Margin notes on separating areal and perimeter dark current with two diodes

1. Beside "I = J_A A + J_P P"

Take two junctions with areas A₁, A₂ and perimeters P₁, P₂ at the same temperature and reverse bias, and count reverse current as positive. The premise is that both share one areal density J_A > 0 and one edge density J_P > 0, and that no other current flows. Eliminating each unknown in turn gives

J_A = (I₁P₂ − I₂P₁)/D,  J_P = (A₁I₂ − A₂I₁)/D,  D = A₁P₂ − A₂P₁.  (1)

Since D = A₁A₂(P₂/A₂ − P₁/A₁), the solution is unique when the perimeter-to-area ratios differ.

For a square of side L, A = L² and P = 4L, so I/L = J_A L + 4J_P is a straight line in L. With L₂ > L₁, ΔL = L₂ − L₁ and r = L₂/L₁, equation (1) reads off its slope and a quarter of its intercept:

J_A = (I₂/L₂ − I₁/L₁)/ΔL,
J_P = (L₂I₁/L₁ − L₁I₂/L₂)/(4ΔL).  (2)

2. Beside "the edge dominates in small diodes"

J_A is a current per area and J_P a current per length, so comparing them requires a length. The four quantities I, L, J_A, J_P involve two dimensions and form two dimensionless groups. Choose

L* = 4J_P/J_A,  x = L/L*,  I/(J_A L*²) = x(1 + x).

The edge carries the fraction 1/(1 + x) of the current, and the local scaling exponent is

n = d ln I/d ln L = (1 + 2x)/(1 + x).

For x ≪ 1, n = 1 + x + O(x²). For x ≫ 1, n = 2 − 1/x + O(1/x²). At the crossover L = L* the two currents are equal and n = 3/2.

Take sides of 10 µm and 100 µm at T₀ = 300 K, in a model photodiode with assumed densities J_A = 100 pA/cm² and J_P = 0.1 pA/cm. All numerical results below belong to this model. Its crossover length is L* = 40 µm.

Small diode: I₁ = 0.500 fA, edge share 80 %, n = 1.20.
Large diode: I₂ = 14 fA, edge share 28.6 %, n = 1.71.

3. Beside the two readings

With s = L*/L₁, the current ratio is

ρ = I₂/I₁ = r + r(r − 1)/(1 + s).

For small s it is r² − r(r − 1)s + O(s²), the area ratio less an edge correction. For large s it is r + r(r − 1)/s + O(1/s²), the perimeter ratio plus an areal correction. It passes midway between these limits at s = 1.

Positive densities therefore require r < ρ < r², and a true ratio outside this interval contradicts the premise of note 1. Inside it, the ratio fixes the crossover length through s = (r² − ρ)/(ρ − r). The model has ρ = 28, between 10 and 100.

4. Beside "provided the ratios differ"

A nonzero determinant does not yet give a precise result. Insert I/L = J_A(L + L*) into (2). Each density is then a difference of two terms, which are 1 + w and w times the density itself, with

w_A = (L₁ + L*)/ΔL,  w_P = L₁(L₂ + L*)/(L*ΔL).

Let the sides be known and the readings have independent errors of the same relative standard deviation ε. Equation (2) is linear in the currents, so the variances of the two terms add. The relative standard deviation of either density is Kε, where

K = √[w² + (1 + w)²].  (3)

For small w, K = 1 + w + w²/2 + O(w³). For large w, K = √2(w + 1/2) + O(1/w). Define the crossover by w = 1, where the subtracted term equals the result and K = √5. Writing Lₘ = (L₁ + L₂)/2, three regimes follow.

For L* ≪ L₁, both diodes are dominated by area, and K_P ≈ √2(L₁L₂/L* + Lₘ)/ΔL diverges as L* → 0.

For L₁ ≪ L* ≪ L₂, each diode measures one density, with K_A ≈ 1 + L*/L₂ and K_P ≈ 1 + L₁/L*.

For L* ≫ L₂, both diodes are dominated by the edge, and K_A ≈ √2(L* + Lₘ)/ΔL diverges as L* → ∞.

For r > 2 the crossovers lie at L* = L₁L₂/(L₂ − 2L₁) for J_P and L* = L₂ − 2L₁ for J_A, here 12.5 µm and 80 µm. The model lies between them, with K_A = 1.65 and K_P = 1.44. An assumed ε = 2 % gives errors of 3.3 % in J_A and 2.9 % in J_P.

The error factor K of equation (3) is plotted for each density against L*, with the sides fixed at 10 µm and 100 µm. Both K_A and K_P stay below √5 only between the crossovers at 12.5 µm and 80 µm. Outside this window one density remains well determined, while the error of the other grows without bound, that of J_P toward small L* and that of J_A toward large L*.

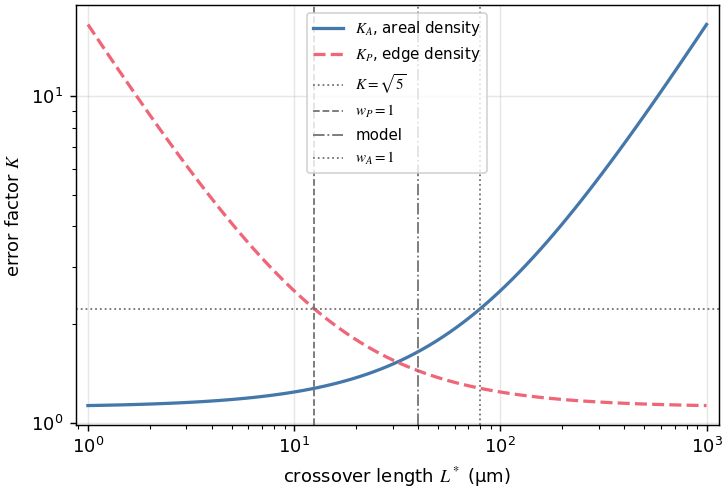

5. Beside the choice of sides

As L* increases, w_A rises and w_P falls. The larger of the two errors is thus least where they are equal, at L* = √(L₁L₂). There

w = 1/(√r − 1),  K = √(r + 1)/(√r − 1).

For nearly equal sides, r = 1 + η, this gives K = 2√2/η + √2 + O(η). For widely different sides, K = 1 + 1/√r + O(1/r). Keeping both w at or below 1 requires r ≥ 4. The present pair is balanced for L* = 31.6 µm, with K = 1.53.

6. Beside "no other current flows"

Let each of the four corners add a current I_c, independent of L. Then I/L gains 4I_c/L. A hat marks the value that (2) now returns:

Ĵ_A = J_A − 4I_c/(L₁L₂),  Ĵ_P = J_P + I_c(1/L₁ + 1/L₂).  (4)

Both biases are linear in I_c. The edge estimate doubles at I_c = J_P L₁L₂/(L₁ + L₂) = 0.0909 fA, and the areal estimate changes sign at I_c = J_A L₁L₂/4 = 0.250 fA. An assumed I_c = 0.01 fA lowers the areal estimate by 4.0 % and raises the edge estimate by 11 %.

The biased densities still reproduce both readings. A third square of side L exceeds the current they predict by

4I_c(L − L₁)(L − L₂)/(L₁L₂),

which is negative between the two sides and tends to 4I_c as L → 0.

7. Beside "side L"

Set I_c = 0, but let the collecting region extend a distance δ > 0 beyond each drawn edge while remaining square. Then

I = J_A(L + 2δ)² + 4J_P(L + 2δ)
 = J_A L² + 4(J_P + J_A δ)L + 4(J_A δ² + 2J_P δ).

The offset acts as an extra edge density J_A δ together with a corner current J_A δ² + 2J_P δ. Equation (4) gives

Ĵ_A/J_A = 1 − 2δ(L* + 2δ)/(L₁L₂),
Ĵ_P/J_P = 1 + 4δ/L* + 2δ(1 + 2δ/L*)(1/L₁ + 1/L₂).

The corner-like terms are linear in δ for δ ≪ L*/2 and quadratic for δ ≫ L*/2. The extra edge density overtakes the true one at δ = L*/4. An assumed δ = 0.5 µm lowers the areal estimate by 4.1 % and raises the edge estimate by 16 %.

8. Beside "both share the same densities"

Return to I_c = δ = 0 and let one defect add a current I_d to one diode. In the small diode it shifts Ĵ_A by −I_d/(L₁ΔL) and Ĵ_P by rI_d/(4ΔL). The areal estimate turns negative above I_d = J_A L₁ΔL = 0.900 fA.

In the large diode it shifts Ĵ_A by I_d/(L₂ΔL) and Ĵ_P by −I_d/(4rΔL). The edge estimate turns negative above I_d = 4rJ_P ΔL = 36 fA. Weaker defects bias both densities while passing the ratio test of note 3.

9. Beside "at the same temperature"

Assume J_A ∝ exp(−βE_A) and J_P ∝ exp(−βE_P), with constant prefactors, β = 1/(k_B T) and ΔE = E_A − E_P > 0. Then L* ∝ exp(βΔE) shrinks on warming. A single diode has the apparent activation energy

E = −d ln I/dβ = E_P + ΔE·x/(1 + x).

On the cold side, x ≪ 1, E ≈ E_P + ΔE·x. On the warm side, x ≫ 1, E ≈ E_A − ΔE/x. The crossover L* = L occurs at the temperature Tₓ given by

1/Tₓ = 1/T₀ + (k_B/ΔE) ln[L/L*(T₀)].

With assumed E_A = 1.1 eV and E_P = 0.6 eV, the small and large diodes show E = 0.70 eV and 0.96 eV at T₀. They cross over at 323 K and 286 K respectively. Between these two temperatures the small diode is dominated by its edge and the large one by its area.